\section*{Momentum transfer from electrons to a polar molecule}

An electron of charge $-e$ and mass $m$ scatters from a point dipole of moment $\mathbf D=D\,\mathbf n$, where $e>0$, $\mathbf n$ is a unit vector, and $\mathbf D$ points from negative to positive charge. The dipole is fixed: it neither recoils nor rotates during the collision. Scattering is treated to first order in the interaction (first Born approximation), and the dipole directions in the gas are isotropic. Formulas are in SI units. The six problems lead from the interaction energy to a collision frequency in a deposition plasma. At each pause, write down your prediction before reading on.

\subsection*{Problem 1: From the potential to its Fourier integral}

The wave vector changes from $\mathbf k$ to $\mathbf k'$, and $\mathbf q=\mathbf k'-\mathbf k$. Find
\begin{equation}
\tilde V(\mathbf q)=\int e^{-i\mathbf q\cdot\mathbf r}\,V(\mathbf r)\,d^3r
\end{equation}
for the interaction energy $V$ of the electron and the dipole. Define the integral as the limit of a spherical shell whose inner radius goes to zero and whose outer radius goes to infinity.

\paragraph{Solution.}
The electrostatic potential of the dipole, multiplied by the charge $-e$, gives
\begin{equation}
V(\mathbf r)=-\frac{e\,\mathbf D\cdot\mathbf r}{4\pi\varepsilon_0 r^3}.
\end{equation}

\textbf{Pause and predict.} Split $\mathbf D$ into a part along $\mathbf q$ and a part perpendicular to it. Which part survives the integration?

The exponential does not change under a rotation about $\mathbf q$, whereas the perpendicular part of $\mathbf r$ averages to zero under such rotations. The part along $\mathbf q$ therefore survives. With $\hat{\mathbf q}=\mathbf q/q$ and $u$ the cosine of the angle between $\mathbf r$ and $\mathbf q$,
\begin{equation}
\tilde V=-\frac{e\,\mathbf D\cdot\hat{\mathbf q}}{4\pi\varepsilon_0}\;
2\pi\int_0^\infty dr\int_{-1}^{1}u\,e^{-iqru}\,du .
\end{equation}
The factor $r^2$ of the volume element has cancelled the $1/r^2$ of the interaction. In the angular integral the cosine part of the exponential is multiplied by the odd function $u$ and drops out. With $x=qr$, the sine part gives
\begin{equation}
\int_{-1}^{1}u\,e^{-ixu}\,du=-2i\,\frac{\sin x-x\cos x}{x^2}
=2i\,\frac{d}{dx}\left(\frac{\sin x}{x}\right).
\end{equation}
The radial integral is now the integral of a derivative. Since $\sin x/x$ goes to 1 at the inner limit and to 0 at the outer limit,
\begin{equation}
\int_0^\infty dr\int_{-1}^{1}u\,e^{-iqru}\,du
=\frac{2i}{q}\,(0-1)=-\frac{2i}{q}.
\end{equation}
Substitution yields
\begin{equation}
\tilde V(\mathbf q)=\frac{i e\,\mathbf D\cdot\mathbf q}{\varepsilon_0q^2}.
\end{equation}

\subsection*{Problem 2: The scattering amplitude}

The scattered wave far from the target is $f\,e^{ikr}/r$ for an incident wave $e^{i\mathbf k\cdot\mathbf r}$. The first Born amplitude is
\begin{equation}
f=-\frac{m}{2\pi\hbar^2}\,\tilde V(\mathbf q).
\end{equation}
Express $|f|^2$ through the dimensionless moment $d=D/(ea_0)$, where $a_0=4\pi\varepsilon_0\hbar^2/(me^2)$ is the Bohr radius.

\paragraph{Solution.}
Insert the Fourier integral:
\begin{equation}
f=-\,i\,\frac{me}{2\pi\varepsilon_0\hbar^2}\,\frac{\mathbf D\cdot\mathbf q}{q^2}.
\end{equation}
The definition of $a_0$ gives $me/(2\pi\varepsilon_0\hbar^2)=2/(ea_0)$. Hence
\begin{equation}
f=-\,\frac{2i\,d\,(\mathbf n\cdot\hat{\mathbf q})}{q},
\qquad
|f|^2=\frac{4d^2(\mathbf n\cdot\hat{\mathbf q})^2}{q^2}.
\end{equation}
Since $d$ is dimensionless, $f$ is a length and $|f|^2$ an area, as a differential cross section requires.

\textbf{Pause and predict.} The gas contains dipoles of all directions. What would you obtain by averaging $f$ itself, and what by averaging $|f|^2$?

\subsection*{Problem 3: Average over orientation}

Take the collisions with different molecules to be independent, so that their scattering probabilities add. Find the orientation-averaged differential cross section as a function of the scattering angle $\theta$ between $\mathbf k$ and $\mathbf k'$.

\paragraph{Solution.}
Reversing $\mathbf n$ reverses the sign of $f$, so the average of $f$ is zero. Probabilities are proportional to $|f|^2$, which does not change sign, and it is this quantity that must be averaged. Choose the polar axis for $\mathbf n$ along $\mathbf q$ and let $w=\mathbf n\cdot\hat{\mathbf q}$. For isotropic directions $w$ is uniformly distributed between $-1$ and 1:
\begin{equation}
\left\langle(\mathbf n\cdot\hat{\mathbf q})^2\right\rangle
=\frac12\int_{-1}^{1}w^2\,dw=\frac13 .
\end{equation}
The fixed dipole takes up no energy, so $k'=k$. It follows that
\begin{equation}
q^2=k'^2+k^2-2\,\mathbf k\cdot\mathbf k'=2k^2(1-\cos\theta).
\end{equation}
The averaged differential cross section is
\begin{equation}
\frac{d\sigma}{d\Omega}=\frac{4d^2}{3q^2}
=\frac{2d^2}{3k^2(1-\cos\theta)} .
\end{equation}
It increases without bound as $\theta\to0$.

\textbf{Pause and predict.} Does this forward peak make the total cross section infinite? Does it make the momentum-transfer cross section infinite as well?

\subsection*{Problem 4: The momentum-transfer cross section}

(a) Show which weight converts the differential cross section into a rate of momentum loss. (b) Find the momentum-transfer cross section $\sigma_m$. (c) Compare it with the cross section for deflection by more than an angle $\theta_0$.

\paragraph{Solution.}
(a) An electron arrives with forward momentum $\hbar k$ and leaves with forward component $\hbar k\cos\theta$. It loses $\hbar k(1-\cos\theta)$. For speed $v$ and target density $n_g$, the mean loss per unit time is
\begin{equation}
n_g v\int\hbar k(1-\cos\theta)\,\frac{d\sigma}{d\Omega}\,d\Omega
=n_g v\,\sigma_m\,\hbar k,
\end{equation}
which defines
\begin{equation}
\sigma_m=\int(1-\cos\theta)\,\frac{d\sigma}{d\Omega}\,d\Omega .
\end{equation}

(b) The weight cancels the angular denominator found in Problem 3. The integrand becomes the constant $2d^2/(3k^2)$, and the full solid angle is $4\pi$:
\begin{equation}
\boxed{\;\sigma_m=\frac{8\pi}{3}\,\frac{d^2}{k^2}
=\frac{8\pi}{3}\left(\frac{D}{ea_0}\right)^2\frac1{k^2}\;}
\end{equation}
If $k$ is measured in units of $1/a_0$, the same formula gives $\sigma_m$ in units of $a_0^2$.

(c) Put $g=1-\cos\theta$ and $g_0=1-\cos\theta_0$. Then $d\Omega=2\pi\,dg$ after integration over azimuth, and
\begin{equation}
\sigma(\theta>\theta_0)=\frac{4\pi d^2}{3k^2}\int_{g_0}^{2}\frac{dg}{g}
=\frac{4\pi d^2}{3k^2}\ln\frac{2}{1-\cos\theta_0}.
\end{equation}
This grows without limit as $\theta_0\to0$, so the total cross section is infinite. The momentum-transfer cross section stays finite: deflections smaller than $\theta_0$ supply the fraction $(1-\cos\theta_0)/2$ of it, which vanishes with $\theta_0$. At $\theta_0=90^\circ$ this fraction is one half, so the forward and backward hemispheres contribute equally to $\sigma_m$.

The comparison in part (c) is plotted against the limiting angle $\theta_0$, with both cross sections divided by the full $\sigma_m$, so that $d$ and $k$ drop out. As $\theta_0$ decreases, the cross section for deflection by more than $\theta_0$ keeps climbing, whereas the contribution of the same deflections to $\sigma_m$ levels off at 1.

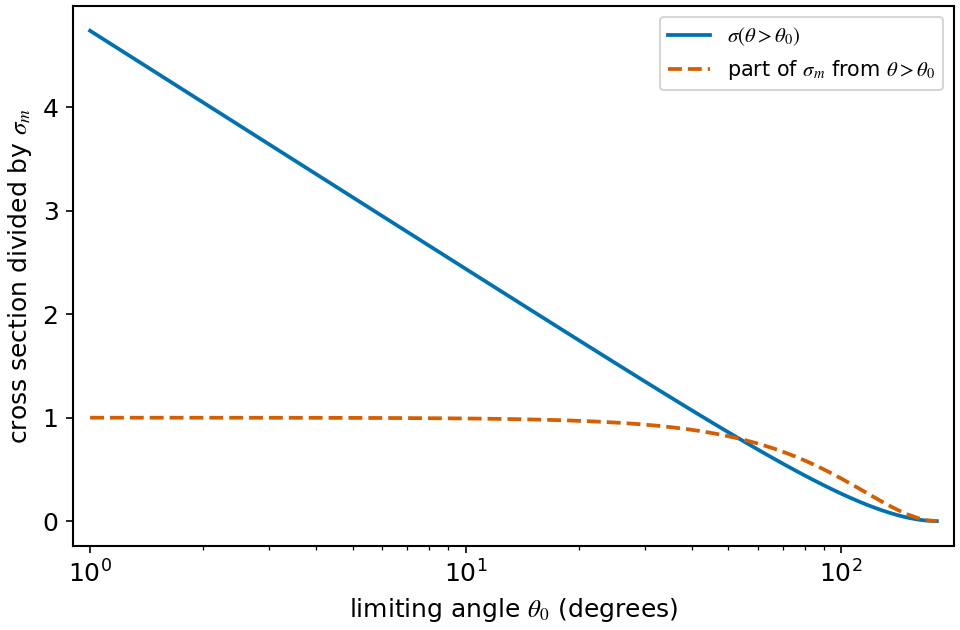

\subsection*{Problem 5: Energy dependence and rate coefficient}

(a) Write $\sigma_m$ as a function of the electron energy $E$. (b) Find the rate coefficient $K_m=\langle\sigma_m v\rangle$ for a Maxwellian electron gas of temperature $T_e$ and molecules at rest.

\paragraph{Solution.}
(a) The nonrelativistic relation $E=\hbar^2k^2/(2m)$ gives
\begin{equation}
\sigma_m(E)=\frac{4\pi\hbar^2d^2}{3mE}.
\end{equation}
The cross section falls as $1/E$.

\textbf{Pause and predict.} Faster electrons meet more molecules per second, but each molecule presents a smaller cross section. Does $K_m$ rise or fall when the electrons are heated?

(b) Use $k=mv/\hbar$ to form the product
\begin{equation}
\sigma_m v=\frac{8\pi\hbar^2d^2}{3m^2}\,\frac1v .
\end{equation}
One power of the speed remains in the denominator, so the average needed is $\langle1/v\rangle$. Define $v_T=\sqrt{2k_BT_e/m}$ and $x=v/v_T$. The Maxwellian probability for $x$ is $(4/\sqrt\pi)\,x^2e^{-x^2}dx$, and
\begin{equation}
\left\langle\frac1v\right\rangle
=\frac{4}{\sqrt\pi\,v_T}\int_0^\infty x\,e^{-x^2}dx
=\frac{2}{\sqrt\pi\,v_T}.
\end{equation}
The rate coefficient is therefore
\begin{equation}
K_m=\frac{16\sqrt\pi}{3}\,\frac{\hbar^2d^2}{m^2v_T}
=\frac{8\pi}{3}\,\frac{\hbar^2d^2}{m^2}\sqrt{\frac{2m}{\pi k_BT_e}} .
\end{equation}
It falls as $T_e^{-1/2}$: heating the electrons to four times the temperature halves $K_m$. Doubling the dipole moment at fixed $T_e$ multiplies $K_m$ by four.

\subsection*{Problem 6: A model of NH$_3$ in silicon nitride deposition}

A capacitive discharge for silicon nitride deposition is driven at 13.56 MHz. Its NH$_3$ component is represented by a model gas of fixed point dipoles with an assumed moment of 1.5 debye. The electrons are Maxwellian with an assumed $k_BT_e$ of 2 eV. The model gas is ideal, with a partial pressure of 100 Pa and a temperature of 600 K. Count collisions with this component alone.

(a) Calculate $\sigma_m$ at 0.5, 2 and 8 eV. (b) Find the momentum-transfer frequency $\nu_m=n_gK_m$ and compare it with the angular drive frequency $\omega$. (c) Find how far the electron drift lags behind the driving force, and the partial pressure at which the lag is $45^\circ$.

\paragraph{Solution.}
(a) The dimensionless moment is $d=D/(ea_0)=$ 0.590. The energy formula of Problem 5 gives:

\begin{center}
\begin{tabular}{cc}
\hline
$E$ (eV) & $\sigma_m$ (\AA$^2$)\\
\hline
0.5 & 22.2\\
2 & 5.56\\
8 & 1.39\\
\hline
\end{tabular}
\end{center}

Each step down the table multiplies the energy by four and divides the cross section by four.

(b) The rate coefficient is $K_m=$ 5.26 × 10⁻⁸ cm$^3$/s. The ideal-gas law gives the density
\begin{equation}
n_g=\frac{p}{k_BT_g},
\end{equation}
which is 1.21 × 10¹⁶ cm$^{-3}$. The product $\nu_m=n_gK_m$ is 6.35 × 10⁸ s$^{-1}$. The angular drive frequency $\omega=2\pi f_{\rm rf}$, with $f_{\rm rf}$ the drive frequency stated above, is 8.52 × 10⁷ s$^{-1}$. Their ratio is $\nu_m/\omega=$ 7.45.

\textbf{Pause and predict.} With $\nu_m$ larger than $\omega$, is the drift velocity closer to being in phase with the force, or to lagging it by a quarter period?

(c) Let the force on an electron be $F_0\cos\omega t$, and represent the collisions by a friction term with the constant frequency $\nu_m$ just found. The mean drift velocity $V_d$ obeys
\begin{equation}
m\frac{dV_d}{dt}=F_0\cos\omega t-m\nu_mV_d .
\end{equation}
Its periodic solution is
\begin{equation}
V_d=\frac{F_0}{m}\,
\frac{\nu_m\cos\omega t+\omega\sin\omega t}{\nu_m^2+\omega^2}
=\frac{F_0}{m}\,\frac{\cos(\omega t-\delta)}{\sqrt{\nu_m^2+\omega^2}},
\qquad \tan\delta=\frac{\omega}{\nu_m}.
\end{equation}
The lag in the model is $\delta=$ 7.64 degrees, closer to being in phase than to a quarter-period lag.

A lag of $45^\circ$ requires $\nu_m=\omega$. At fixed $T_g$ and $T_e$, the frequency $\nu_m$ is proportional to the partial pressure, so the required pressure is
\begin{equation}
p_{45}=\frac{\omega k_BT_g}{K_m}
=\frac{3m^2\,\omega k_BT_g\,v_T}{16\sqrt\pi\,\hbar^2d^2},
\end{equation}
or 13.4 Pa for the model gas. The last form shows how the dipole moment enters the discharge condition: a gas with twice the moment reaches the same phase lag at one quarter of this pressure.